Dear Marta,

The formula for the steady thickness of a halosilyl layer treats the layer as a medium at rest. During etching it is not at rest: new layer material forms at the semiconductor and old material leaves at the outer surface, so the layer streams outward while halogen diffuses inward. Below I restore this motion and work out its effect for a fluorinated layer on SiGe under F atoms at 300 K.

**The formula and its premises**

Let $z$ run from the outer surface, $z=0$, to the semiconductor interface, $z=x$. Dissolved, mobile halogen has concentration $C(z)$, held at $C_0$ just inside the outer surface. It diffuses with constant diffusivity $D$, is not consumed inside the layer, and is bound at the interface at the rate $kC(x)$ per unit area. Removal of the layer at a set rate requires that halogen be bound at the interface at the rate $J$, also per unit area. In the steady state, therefore, $C(x)=J/k\equiv C_i$.

For a layer at rest the flux $-D\,C'(z)$ is uniform and equal to $J$. The profile is then straight, and

$$J=\frac{D(C_0-C_i)}{x_0}\quad\Rightarrow\quad x_0=D\left(\frac{C_0}{J}-\frac1k\right).$$

This is positive for $0<J<kC_0$. The assumption of a layer at rest enters at one place: the flux law contains diffusion and nothing else.

**What the motion changes**

Let $N$ be the uniform concentration of bound halogen in the layer. At steady thickness both boundaries are fixed in the frame I use, and layer material moves from the interface towards the outer surface with speed $u$. The bound halogen it carries away must equal the amount bound at the interface, so

$$Nu=J .$$

The dissolved halogen rides on the same material. With $D$ defined relative to the layer material, its net flux towards the interface is

$$-D\,\frac{dC}{dz}-uC=J .$$

The right-hand side is $J$ because the net flux is uniform in the steady state and equals the binding rate at the interface. Fresh layer material also has to be filled with dissolved halogen at concentration $C_i$; the term $uC_i$ accounts for that.

Inserting $u=J/N$ and separating variables gives

$$x=\frac{D}{J}\int_{C_i}^{C_0}\frac{dC}{1+C/N}
=\frac{DN}{J}\,\ln\frac{N+C_0}{N+J/k}.$$

Two consequences can be read from the integral. Its integrand is below 1, so the moving layer is thinner than $x_0$. And it is positive under the same condition as before, $J<kC_0$, so the motion leaves the threshold for a finite layer where it was.

**The first correction**

For $C_0\ll N$, expand the integrand as $1-C/N$ and integrate:

$$x\simeq\frac{D}{J}\left[(C_0-C_i)-\frac{C_0^2-C_i^2}{2N}\right]
= x_0\left(1-\frac{C_0+J/k}{2N}\right).$$

The relative correction is the mean of the two end concentrations, divided by the bound concentration, with a minus sign.

The error of this step can be bounded. For $s>0$ we have $1-s<1/(1+s)<1-s+s^2$. With $s=C/N$, the first-order thickness lies below the full one, by less than

$$x_0\,\frac{C_0^2+C_0C_i+C_i^2}{3N^2}.$$

You might expect the correction to disappear when the etch is slow, since $u$ is then small. It does not. The layer thickens as $J$ falls, and the ratio that compares outward transport with diffusion is

$$\frac{u x_0}{D}=\frac{C_0-C_i}{N},$$

which tends to $C_0/N$ as $J\to0$. The first-order relative reduction tends to $C_0/(2N)$ in that limit and to $C_0/N$ as $J\to kC_0$. What makes it small is dilute dissolved halogen, not slow etching.

**Size for the fluorinated layer on SiGe**

I have no measured values for this layer, so every material parameter here is assumed, and the results belong to the model. Si and Ge atoms are counted together and leave in the alloy's own ratio.

- The SiGe contains 5 × 10²² cm$^{-3}$ atoms (assumed) and recedes at $v=$ 1 nm/s (assumed).
- The layer contains 2.5 × 10²² cm$^{-3}$ Si and Ge atoms (assumed), each with 2 F atoms bound through the interface reaction (assumed). Any further F needed to form volatile products is taken up at the outer surface and does not count in $J$.
- At 300 K the layer has $D=$ 5 × 10⁻¹³ cm$^2$/s and $k=$ 10⁻⁵ cm/s (both assumed).
- Dissolved F at the outer surface has $C_0=$ 5 × 10²¹ cm$^{-3}$ (assumed).

The bound concentration is the layer's atom density times the number of F atoms per atom, $N=$ 5.00 × 10²² cm$^{-3}$. The required flux is the SiGe atom density times $v$ times the same number, $J=$ 1.00 × 10¹⁶ cm$^{-2}$ s$^{-1}$. Conservation of Si and Ge atoms gives $u=$ 2 nm/s, and the interface concentration is $C_i=$ 1.00 × 10²¹ cm$^{-3}$.

The layer at rest would have $x_0=$ 2 nm. The first correction removes 6 % of this, or 0.120 nm, leaving 1.88 nm. The logarithmic formula gives 1.89 nm.

Taking also the assumed recession speeds 0.25 nm/s and 0.5 nm/s, with all other parameters held, gives:

| $v$ (nm/s) | $x_0$ (nm) | first order (nm) | full (nm) | first-order reduction (%) |
|---|---|---|---|---|
| 0.25 | 9.50 | 9.00 | 9.03 | 5.25 |
| 0.5 | 4.50 | 4.25 | 4.27 | 5.50 |
| 1 | 2 | 1.88 | 1.89 | 6 |

For these values of $C_0$ and $N$, the first-order reduction stays between 5 % and 10 % for every $J$ that permits a finite layer.

The recession speed $v$ is varied here from slow etching almost to the threshold $J=kC_0$, with $C_0=$ 5 × 10²¹ cm$^{-3}$, $k=$ 10⁻⁵ cm/s and all other parameters held as listed above; the curves give the reduction of the thickness relative to $x_0$. Both rise with $v$, but neither goes to zero for slow etching: the full reduction tends to 4.69 % there. The first-order result overstates the reduction throughout, and more so towards the threshold.

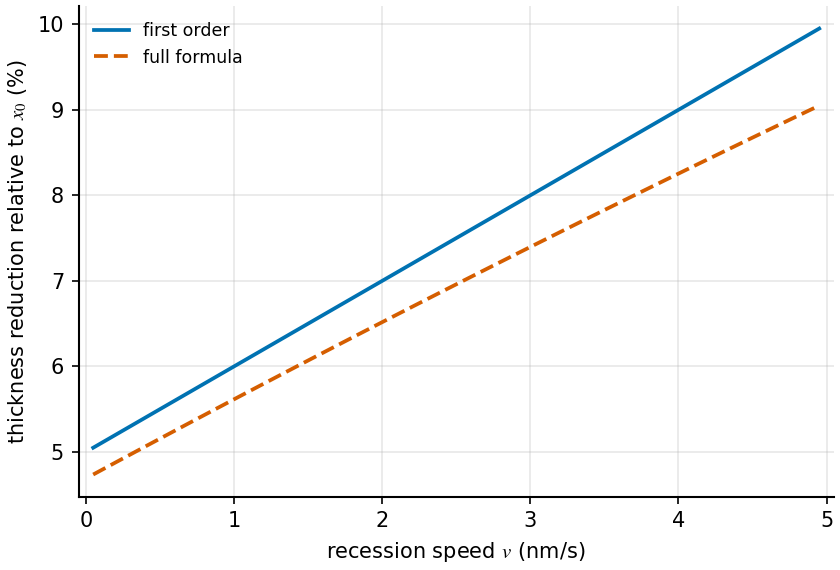

**What this means for your thickness data**

Suppose you measure $x$, know $C_0$, $J$ and $k$, and extract the diffusivity from the formula for a layer at rest. You obtain

$$D_{\rm app}=\frac{x}{C_0/J-1/k}=D\,\frac{x}{x_0},$$

which is too low. To first order, the remedy is to multiply by $1+(C_0+J/k)/(2N)$. In the model at $v=$ 1 nm/s, the full factor $x_0/x$ is 1.059.

The quantity to determine alongside the thickness is therefore the ratio of dissolved to bound fluorine. With $C_0/N$ and $J/(kN)$ in hand, you can correct the diffusivity without knowing $D$ beforehand.

Yours,
Henrik